# The factorised (e,2e) cross section for a model of Mg $3s^2$ with satellites

## The problem

**Lecturer:** An unpolarised electron beam ionises a model magnesium atom, and the two outgoing electrons are detected in coincidence without spin analysis. The model has two active electrons outside an inert closed core, which is left out of all overlaps. They form a spin singlet with the spatial wave function

$$\Phi(\mathbf r_1,\mathbf r_2)=\sqrt{1-w}\;s(\mathbf r_1)s(\mathbf r_2)-\sqrt{\frac w3}\sum_{i=x,y,z}u_i(\mathbf r_1)u_i(\mathbf r_2). \tag{1}$$

The $3s$ orbital $s$ and the three $3p$ orbitals $u_i$ are real spherical harmonics with $l=0$ and $l=1$, multiplied by the same normalised radial function

$$R(r)=\sqrt{\frac{8\zeta^7}{45}}\;r^2e^{-\zeta r}.$$

The weight $w$ of the $3p^2$ configuration describes the correlation. The ion is left with its valence electron in one of the orthonormal orbitals $\chi_{3s}$, $\chi_{4s}$ or $\chi_{3p,i}=u_i$. Its $s$ orbitals differ from that of the atom, according to

$$s=\sqrt{1-\beta}\;\chi_{3s}+\sqrt\beta\;\chi_{4s}.$$

With $a_0$ the Bohr radius, the assumed parameters are $\zeta=$ 1.1 $a_0^{-1}$, $w=$ 0.08 and $\beta=$ 0.04. The assumed separation energies $\varepsilon_f$ are 8 eV for the $3s$ main line, 12 eV for the $3p$ satellite and 16 eV for the $4s$ satellite. Every number that follows from them belongs to this model.

**Student:** That fixes the target, but a coincidence cross section also depends on where the detectors stand.

**Lecturer:** The geometry is symmetric and non-coplanar. Each detector accepts the energy $E=$ 600 eV at the polar angle $\theta=$ 45° to the beam. The azimuth $\alpha$ is zero when the detectors lie in one plane with the beam, on opposite sides of it, and is scanned up to 10° in steps of 2°. For each line the beam energy is set to $E_0=2E+\varepsilon_f$. There are five tasks.

- (a) Derive the triple differential cross section in the plane-wave impulse approximation.
- (b) Find the pole strengths and momentum densities of the three lines.
- (c) Evaluate the three cross sections along the scan.
- (d) Find how much the electron–electron factor varies, and what the same scan gives for hydrogen.
- (e) Decide whether ratios of line heights equal ratios of pole strengths.

## (a) The factorisation

**Student:** Before any algebra I want the premises. What does "plane-wave impulse approximation" commit me to?

**Lecturer:** To three statements, which set the range of validity of everything below. First, the electrons are nonrelativistic, and the nucleus is infinitely heavy and at rest. Second, the incident and outgoing electrons feel no potential from the ion. Third, the projectile and one target electron scatter through their full two-body Coulomb transition operator $t$, taken at the energy of the outgoing pair, while the remaining electrons are spectators.

We derive in atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$, so that lengths are in $a_0$ and energies in hartrees, $E_h$. Plane waves are $(2\pi)^{-3/2}e^{i\mathbf k\cdot\mathbf r}$. The incident momentum is $\mathbf k_0$, and the detected momenta are $\mathbf k_a$ and $\mathbf k_b$.

The incident flux is then $k_0/(2\pi)^3$. Dividing the golden-rule rate for the transition amplitude $T$ by this flux gives

$$d\sigma=\frac{(2\pi)^4}{k_0}\,\overline{|T|^2}\;\delta(E_a+E_b+\varepsilon_f-E_0)\,d^3k_a\,d^3k_b. \tag{2}$$

The bar averages over initial spins and sums over unresolved final states. Put $d^3k=k\,dE\,d\Omega$ for each electron and integrate over $E_a$:

$$\sigma_f\equiv\frac{d^3\sigma}{d\Omega_a\,d\Omega_b\,dE_b}=(2\pi)^4\,\frac{k_ak_b}{k_0}\,\overline{|T|^2}. \tag{3}$$

**Student:** The electrons are identical. Haven't you lost a factor of one half?

**Lecturer:** The labels $a$ and $b$ name the detectors, so each final state is counted once. The identity of the electrons will enter through the symmetry of $T$.

**Student:** Then I object to "one target electron". The state (1) is correlated, so no electron has an orbital of its own to be knocked out of.

**Lecturer:** The spectator premise supplies the orbital. The untouched electrons are projected on the final ion state $\Psi_f$, and a function of one electron's coordinates remains. For an $N$-electron target in the state $\Psi_0$, with $x$ denoting position and spin, it is the Dyson orbital

$$g_f(x_1)=\sqrt N\int dx_2\cdots dx_N\,\Psi_f^*(x_2,\dots,x_N)\,\Psi_0(x_1,\dots,x_N). \tag{4}$$

The factor $\sqrt N$ accounts for the $N$ identical electrons that can be removed. Write $g_f=\sqrt{S_f}\,\phi_f$ with $\phi_f$ normalised to one; this defines the pole strength $S_f$. The momentum-space orbital is $\phi_f(\mathbf q)=(2\pi)^{-3/2}\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\phi_f(\mathbf r)$. With spin labels suppressed,

$$T=\sqrt{S_f}\int d^3q\;\langle\mathbf k_a\mathbf k_b|t|\mathbf k_0\,\mathbf q\rangle\,\phi_f(\mathbf q).$$

**Student:** That is an integral of a product. You promised a product.

**Lecturer:** The force between two electrons depends on their separation, so it conserves their total momentum. The matrix element therefore equals $\delta^3(\mathbf k_a+\mathbf k_b-\mathbf k_0-\mathbf q)$ times an amplitude $t(\boldsymbol\kappa',\boldsymbol\kappa)$ for the relative motion. The delta function removes the integral:

$$T=t(\boldsymbol\kappa',\boldsymbol\kappa)\,\sqrt{S_f}\,\phi_f(\mathbf p),\qquad \mathbf p=\mathbf k_a+\mathbf k_b-\mathbf k_0. \tag{5}$$

Here $\boldsymbol\kappa=(\mathbf k_0-\mathbf p)/2$ and $\boldsymbol\kappa'=(\mathbf k_a-\mathbf k_b)/2$ are the initial and final relative momenta. The struck electron had the momentum $\mathbf p$, and the ion recoils with $-\mathbf p$. This step uses the second premise, because plane waves assign a single momentum to each continuum electron.

**Student:** But the struck electron was bound. Its energy was $-\varepsilon_f$, not $p^2/2$, so your two-body collision cannot be elastic.

**Lecturer:** It is not, and the mismatch can be computed. With the total momentum $\mathbf P=\mathbf k_a+\mathbf k_b$ and the reduced mass $1/2$, we have $E_0+p^2/2=P^2/4+\kappa^2$ and $E_a+E_b=P^2/4+\kappa'^2$. Subtraction gives

$$\kappa^2-\kappa'^2=\varepsilon_f+\frac{p^2}{2}>0. \tag{6}$$

The final relative momentum matches the energy at which $t$ is taken, and the initial one does not. The amplitude is thus half off the energy shell.

**Student:** Then I cannot just quote the elastic Mott formula.

**Lecturer:** We calculate the amplitude instead. It is the matrix element of $1/r$ between the plane wave $\boldsymbol\kappa$ and the Coulomb wave of momentum $\boldsymbol\kappa'$ with incoming-wave boundary conditions. For the repulsion between two electrons the complex conjugate of that wave is

$$\psi^{(-)*}=\frac{e^{-\pi\eta/2}\,\Gamma(1+i\eta)}{(2\pi)^{3/2}}\,e^{-i\boldsymbol\kappa'\cdot\mathbf r}\,{}_1F_1\!\left(-i\eta;1;i\kappa'r+i\boldsymbol\kappa'\cdot\mathbf r\right),$$

where $\eta=1/(2\kappa')=1/|\mathbf k_a-\mathbf k_b|$. We define the matrix element with a factor $e^{-\lambda r}$ and let $\lambda\to0^+$ at the end. The momentum transfer is $\mathbf K_a=\boldsymbol\kappa-\boldsymbol\kappa'=\mathbf k_0-\mathbf k_a$, and the integral we need is

$$J(\nu)=\int d^3r\,\frac{e^{-\lambda r}}{r}\,e^{i\mathbf K_a\cdot\mathbf r}\,{}_1F_1\!\left(\nu;1;i\kappa'r+i\boldsymbol\kappa'\cdot\mathbf r\right)$$

at $\nu=-i\eta$. For $0<\operatorname{Re}\nu<1$, insert the representation

$${}_1F_1(\nu;1;z)=\frac{1}{\Gamma(\nu)\Gamma(1-\nu)}\int_0^1dv\;v^{\nu-1}(1-v)^{-\nu}e^{zv}.$$

The spatial integral becomes the Fourier transform of a Yukawa potential,

$$\frac{4\pi}{(\lambda-iv\kappa')^2+(\mathbf K_a+v\boldsymbol\kappa')^2}=\frac{4\pi}{A+vB},$$

with $A=K_a^2+\lambda^2$ and $B=2\mathbf K_a\cdot\boldsymbol\kappa'-2i\lambda\kappa'$. The terms in $v^2$ have cancelled. What remains is Euler's integral for ${}_2F_1(1,\nu;1;-B/A)=(1+B/A)^{-\nu}$, so

$$J(\nu)=\frac{4\pi}{A}\left(\frac{A+B}{A}\right)^{-\nu}.$$

**Student:** You assumed a positive real part of $\nu$, and you need an imaginary $\nu$. A complex power also has a branch to worry about.

**Lecturer:** For $\lambda>0$ both sides are analytic in $\nu$, so the result continues to $\nu=-i\eta$ on the principal branch. As $\lambda\to0^+$, the sum $A+B$ tends to $\kappa^2-\kappa'^2$, which is positive by (6). The power is therefore a pure phase, and the direct amplitude is

$$t_a=\frac{e^{-\pi\eta/2}\,\Gamma(1+i\eta)}{2\pi^2K_a^2}\left(\frac{\kappa^2-\kappa'^2}{K_a^2}\right)^{i\eta}. \tag{7}$$

Exchanging the detectors reverses $\boldsymbol\kappa'$. The exchange amplitude $t_b$ is thus (7) with $\mathbf K_b=\mathbf k_0-\mathbf k_b$ in place of $\mathbf K_a$.

With an unpolarised beam the pair is a singlet with probability $1/4$ and a triplet with probability $3/4$. Their amplitudes are $t_a+t_b$ and $t_a-t_b$, so the spin average is

$$f_{ee}=\tfrac14|t_a+t_b|^2+\tfrac34|t_a-t_b|^2=|t_a|^2+|t_b|^2-\operatorname{Re}(t_at_b^*).$$

Using $|\Gamma(1+i\eta)|^2=\pi\eta/\sinh\pi\eta$ we obtain the half-off-shell Mott factor

$$f_{ee}=\frac{G(\eta)}{4\pi^4}\left[\frac1{K_a^4}+\frac1{K_b^4}-\frac{\cos\!\big(\eta\ln(K_b^2/K_a^2)\big)}{K_a^2K_b^2}\right],\qquad G(\eta)=\frac{2\pi\eta}{e^{2\pi\eta}-1}. \tag{8}$$

The phase that contains $\kappa^2-\kappa'^2$ is common to both amplitudes and has dropped out.

**Student:** You still owe me the sum over unresolved ion states.

**Lecturer:** A singlet target leaves a doublet ion, whose two spin projections contribute equally. Call their number $n$, so that $n=2$ for our atom and $n=1$ for hydrogen, where no electron remains. The pole strength refers to one projection. If a line has degenerate spatial states, let $S_f$ be the sum of their strengths and $\rho_f$ the strength-weighted mean of their $|\phi|^2$. For a single spatial state, $\rho_f=|\phi_f|^2$. Equations (3), (5) and (8) then give

$$\boxed{\;\sigma_f=(2\pi)^4\,\frac{k_ak_b}{k_0}\,f_{ee}\;nS_f\,\rho_f(\mathbf p)\;} \tag{9}$$

The collision is contained in $f_{ee}$, and the wave functions of atom and ion are contained in $nS_f\rho_f$.

**Student:** With so many powers of $2\pi$, I want a check on the normalisation.

**Lecturer:** Take a free electron at rest as the target, so that $\varepsilon_f=0$ and $nS_f\rho_f=\delta^3(\mathbf p)$, and keep the direct term of (8) with $G=1$. For scattering through the angle $\theta_a$, the conservation laws give $k_a=k_0\cos\theta_a$ and $K_a=k_0\sin\theta_a$. The energy delta function in (2) contributes the inverse of $\partial(E_a+E_b)/\partial k_a=k_0\cos\theta_a$. Hence

$$\frac{d\sigma}{d\Omega_a}=\frac{(2\pi)^4}{k_0}\,\frac{k_0^2\cos^2\theta_a}{k_0\cos\theta_a}\,\frac{1}{4\pi^4k_0^4\sin^4\theta_a}=\frac{\cos\theta_a}{E_0^2\sin^4\theta_a},$$

which is Rutherford's formula for equal masses in the laboratory frame.

## (b) Pole strengths and densities

**Lecturer:** For our two electrons, the $\sqrt2$ in (4) cancels the $1/\sqrt2$ of the singlet spin function. The spatial Dyson orbital is $g_f(\mathbf r_1)=\int d^3r_2\,\chi_f(\mathbf r_2)\Phi(\mathbf r_1,\mathbf r_2)$, and (1) gives

$$g_{3s}=\sqrt{(1-w)(1-\beta)}\;s,\qquad g_{4s}=\sqrt{(1-w)\beta}\;s,\qquad g_{3p,i}=-\sqrt{w/3}\;u_i.$$

The squared norms, summed over $i$ for the $3p$ line, are

- $S_{3s}=(1-w)(1-\beta)=$ 0.8832,
- $S_{4s}=(1-w)\beta=$ 0.0368,
- $S_{3p}=w=$ 0.0800.

They add up to one, so $n\sum_fS_f=2$ counts the two active electrons.

**Student:** The second orbital looks wrong. The ion ends up in $4s$, so that line should show a $4s$ momentum density.

**Lecturer:** The $4s$ orbital belongs to the electron that stays, and its coordinate has been integrated out. The projection fixes the coefficient, while the function left over is the orbital $s$ of the departing electron. In this model both $s$ lines therefore have the same density.

The two satellites also have different origins. At $w=0$ the $4s$ line survives, because it comes from the relaxation described by $\beta$. The $3p$ line vanishes there, because $s$ is orthogonal to every $p$ orbital, and its strength is the weight of the correlating configuration.

To find the densities, expand the plane wave in spherical harmonics and spherical Bessel functions $j_l$. The mean of $|Y_{lm}|^2$ over $m$ is $1/4\pi$, so

$$\rho(p)=\frac1{2\pi^2}\left[\int_0^\infty dr\,r^2R(r)\,j_l(pr)\right]^2. \tag{10}$$

The two radial integrals are

$$\int_0^\infty r^4e^{-\zeta r}j_0(pr)\,dr=\frac{24\zeta(\zeta^2-p^2)}{(\zeta^2+p^2)^4},\qquad\int_0^\infty r^4e^{-\zeta r}j_1(pr)\,dr=\frac{8p(5\zeta^2-p^2)}{(\zeta^2+p^2)^4}.$$

They give

$$\rho_s=\frac{256\,\zeta^9(\zeta^2-p^2)^2}{5\pi^2(\zeta^2+p^2)^8},\qquad\rho_p=\frac{256\,\zeta^7p^2(5\zeta^2-p^2)^2}{45\pi^2(\zeta^2+p^2)^8}. \tag{11}$$

Each satisfies $4\pi\int_0^\infty\rho\,p^2dp=1$.

## (c) The cross sections

**Student:** Atomic units hide the dimensions. How do I get an area per energy out of (9)?

**Lecturer:** From here on, read every momentum as a wave number, with $k=\sqrt{2m_eE}/\hbar$ and $k_0=\sqrt{2m_eE_0}/\hbar$. With the beam along $z$, the detectors select

$$\mathbf k_a=k(\sin\theta,\,0,\,\cos\theta),\qquad\mathbf k_b=k(-\sin\theta\cos\alpha,\,\sin\theta\sin\alpha,\,\cos\theta).$$

It follows that

$$p^2=(2k\cos\theta-k_0)^2+4k^2\sin^2\theta\,\sin^2\frac\alpha2, \tag{12}$$

$$K_a^2=K_b^2\equiv K^2=k_0^2+k^2-2k_0k\cos\theta,\qquad\eta=\frac1{2a_0k\sin\theta\cos(\alpha/2)}. \tag{13}$$

Because $K_a=K_b$, the triplet amplitude vanishes and the bracket in (8) reduces to $1/K^4$. The numerical factors combine to $(2\pi)^4/4\pi^4=4$. The product of $k^2/k_0$, $K^{-4}$ and $\rho_f$ has the dimension of length to the sixth power, and the atomic unit of $\sigma_f$ is $a_0^2/E_h$. Thus

$$\sigma_f=\frac{1}{a_0^4E_h}\,\frac{4k^2}{k_0}\,\frac{G(\eta)}{K^4}\;nS_f\,\rho_f(p). \tag{14}$$

For the main line at $\alpha=0$ the beam energy is 1208 eV, and the ingredients are

- $k=$ 6.641 $a_0^{-1}$ and $k_0=$ 9.423 $a_0^{-1}$, so that $4k^2/k_0=$ 18.72 $a_0^{-1}$;
- $K^2=$ 44.39 $a_0^{-2}$;
- $\eta=$ 0.1065 and $G=$ 0.7025;
- $p=$ 0.0313 $a_0^{-1}$ and $\rho_s=$ 3.866 $a_0^3$;
- $nS_{3s}=$ 1.766.

Inserting them in (14),

$\sigma_{3s}=$ (18.72 $a_0^{-1}$) × 0.7025 × 1.766 × (3.866 $a_0^3$) / [(44.39 $a_0^{-2}$)² $a_0^4E_h$] = 0.0456 $a_0^2\,E_h^{-1}\,\mathrm{sr}^{-2}$.

Since $a_0^2/E_h=$ 102.9 pm²/eV, this is 4.69 pm²/(eV sr²), or 4.69 × 10⁻²⁰ cm²/(eV sr²).

The same steps give the whole scan. The cross sections below are in pm²/(eV sr²). The listed $p$ is that of the main line, and each satellite is evaluated with its own $k_0$ and $p$.

| $\alpha$ (degrees) | $p$ ($a_0^{-1}$) | $\sigma_{3s}$ | $\sigma_{4s}$ | $\sigma_{3p}$ |
|---|---|---|---|---|
| 0 | 0.0313 | 4.69 | 0.188 | 0.00211 |
| 2 | 0.167 | 3.76 | 0.151 | 0.0232 |
| 4 | 0.329 | 1.97 | 0.0790 | 0.0515 |
| 6 | 0.493 | 0.700 | 0.0281 | 0.0504 |
| 8 | 0.656 | 0.172 | 0.00690 | 0.0316 |
| 10 | 0.819 | 0.0275 | 0.00110 | 0.0151 |

**Student:** The density $\rho_p$ vanishes at $p=0$, yet your $3p$ column does not start at zero.

**Lecturer:** The scan does not reach $p=0$. At our polar angle $2k\cos\theta=\sqrt2\,k$, whereas $k_0^2=2k^2+2m_e\varepsilon_f/\hbar^2$. By (12) the smallest momentum is $k_0-\sqrt2\,k$, which is 0.0468 $a_0^{-1}$ for this line.

The rise and fall of that column follow from (11). With $\xi=p^2/\zeta^2$, the density $\rho_p$ is proportional to $\xi(5-\xi)^2/(1+\xi)^8$. Its logarithmic derivative vanishes where $5\xi^2-38\xi+5=0$, and the first maximum is the smaller root, $\xi=(19-4\sqrt{21})/5$. This corresponds to $p=$ 0.403 $a_0^{-1}$, which (12) places at $\alpha=$ 4.88°.

The azimuth $\alpha$ varies continuously in the figure, which shows the three cross sections (14) on a logarithmic axis at fixed $E=$ 600 eV and $\theta=$ 45°. The two $s$ lines fall almost in parallel, because they share the density $\rho_s$. The $3p$ satellite starts as the weakest line, overtakes the $4s$ satellite near its own maximum, and reaches 0.55 times the height of the main line at 10°.

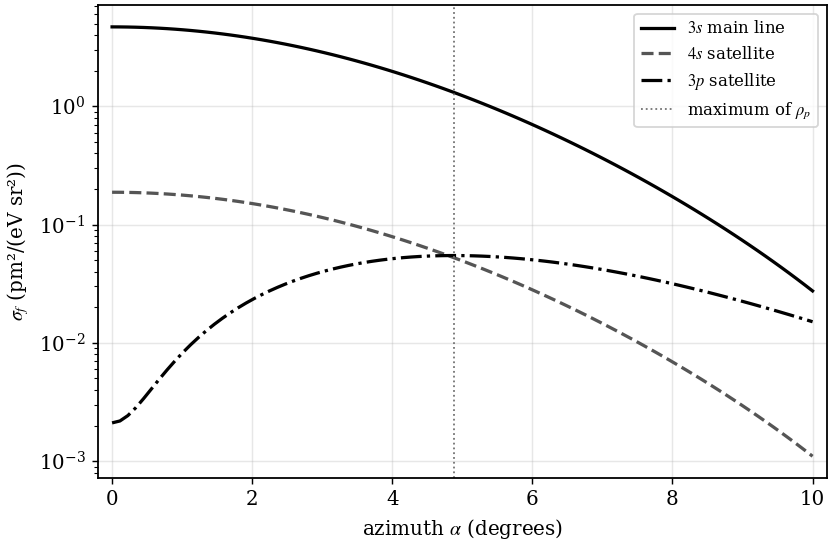

## (d) What the scan maps

**Student:** You have just read the shape of a cross section from the density alone. But Coulomb scattering depends strongly on angle, so moving a detector should change $f_{ee}$ too.

**Lecturer:** The strong dependence sits in $K^{-4}$, and by (13) $K$ does not contain $\alpha$. Turning a detector about the beam leaves its scattering angle unchanged. The remaining dependence is that of $G$, through $\cos(\alpha/2)$ in $\eta$.

Between $\alpha=0$ and 10°, $\eta$ rises from 0.1065 to 0.1069, and $G$ falls from 0.7025 to 0.7015. So $f_{ee}$ falls by 0.14 percent, while the main-line cross section falls by a factor of 171. To within that percentage, the scan of each line is proportional to $\rho_f(p)$.

**Student:** If $G$ is that flat, why not set it to one?

**Lecturer:** Its value fixes the absolute scale. Setting $G=1$ would multiply every cross section at $\alpha=0$ by 1.42.

For hydrogen the Dyson orbital is the $1s$ orbital itself, with $n=1$, $S=1$ and $\varepsilon=E_h/2$. In atomic units its radial function is $2e^{-r}$, and the integral in (10) equals $4/(1+p^2)^2$. With units restored,

$$\rho_{\mathrm H}(p)=\frac{8a_0^3}{\pi^2\,(1+a_0^2p^2)^4}.$$

With the same detectors, (14) gives 0.544 pm²/(eV sr²) at $\alpha=0$. At the end of the scan the cross section has dropped to 0.1290 of this value, and $\rho_{\mathrm H}$ has dropped to 0.1292 of its initial value. The two fractions differ by the change in $G$, so the scan maps the $1s$ momentum density to the same accuracy.

## (e) Heights and strengths

**Student:** Then I can divide a satellite by the main line and call the result a ratio of pole strengths.

**Lecturer:** Divide (14) for two lines at the same $\alpha$ and see what is left. The factor $G$ cancels, because $\eta$ does not contain $k_0$:

$$\frac{\sigma_f}{\sigma_{3s}}=\frac{S_f}{S_{3s}}\cdot\frac{(k_0K^4)_{3s}}{(k_0K^4)_f}\cdot\frac{\rho_f(p_f)}{\rho_s(p_{3s})}. \tag{15}$$

For the $4s$ satellite at $\alpha=0$ the three factors are 0.0417, 0.984 and 0.976, and their product is 0.0400. The ratio of heights lies 4.0 percent below the ratio of strengths. Both correction factors come from the different separation energies, since the two lines share the function $\rho_s$.

**Student:** The $3p$ satellite is closer in energy to the main line, so its ratio should need less correction.

**Lecturer:** Its second factor is indeed closer to one, at 0.992. Its third factor, however, compares two different functions. The ratio of strengths is 0.0906, while the ratio of heights runs from 4.49 × 10⁻⁴ at $\alpha=0$ to 0.549 at 10°. A single angle can therefore make this satellite look far weaker or far stronger than it is.

For lines with the same normalised Dyson orbital, the heights at equal $p$ give the ratio of pole strengths once the kinematic factors in (14) are divided out. For lines with different orbitals, the densities must be divided out as well. Doing so for the $3p$ line in (15) returns $S_{3p}/S_{3s}$, and together with $S_{4s}/S_{3s}$ and the sum $\sum_fS_f=1$ it recovers the correlation weight $w=$ 0.0800.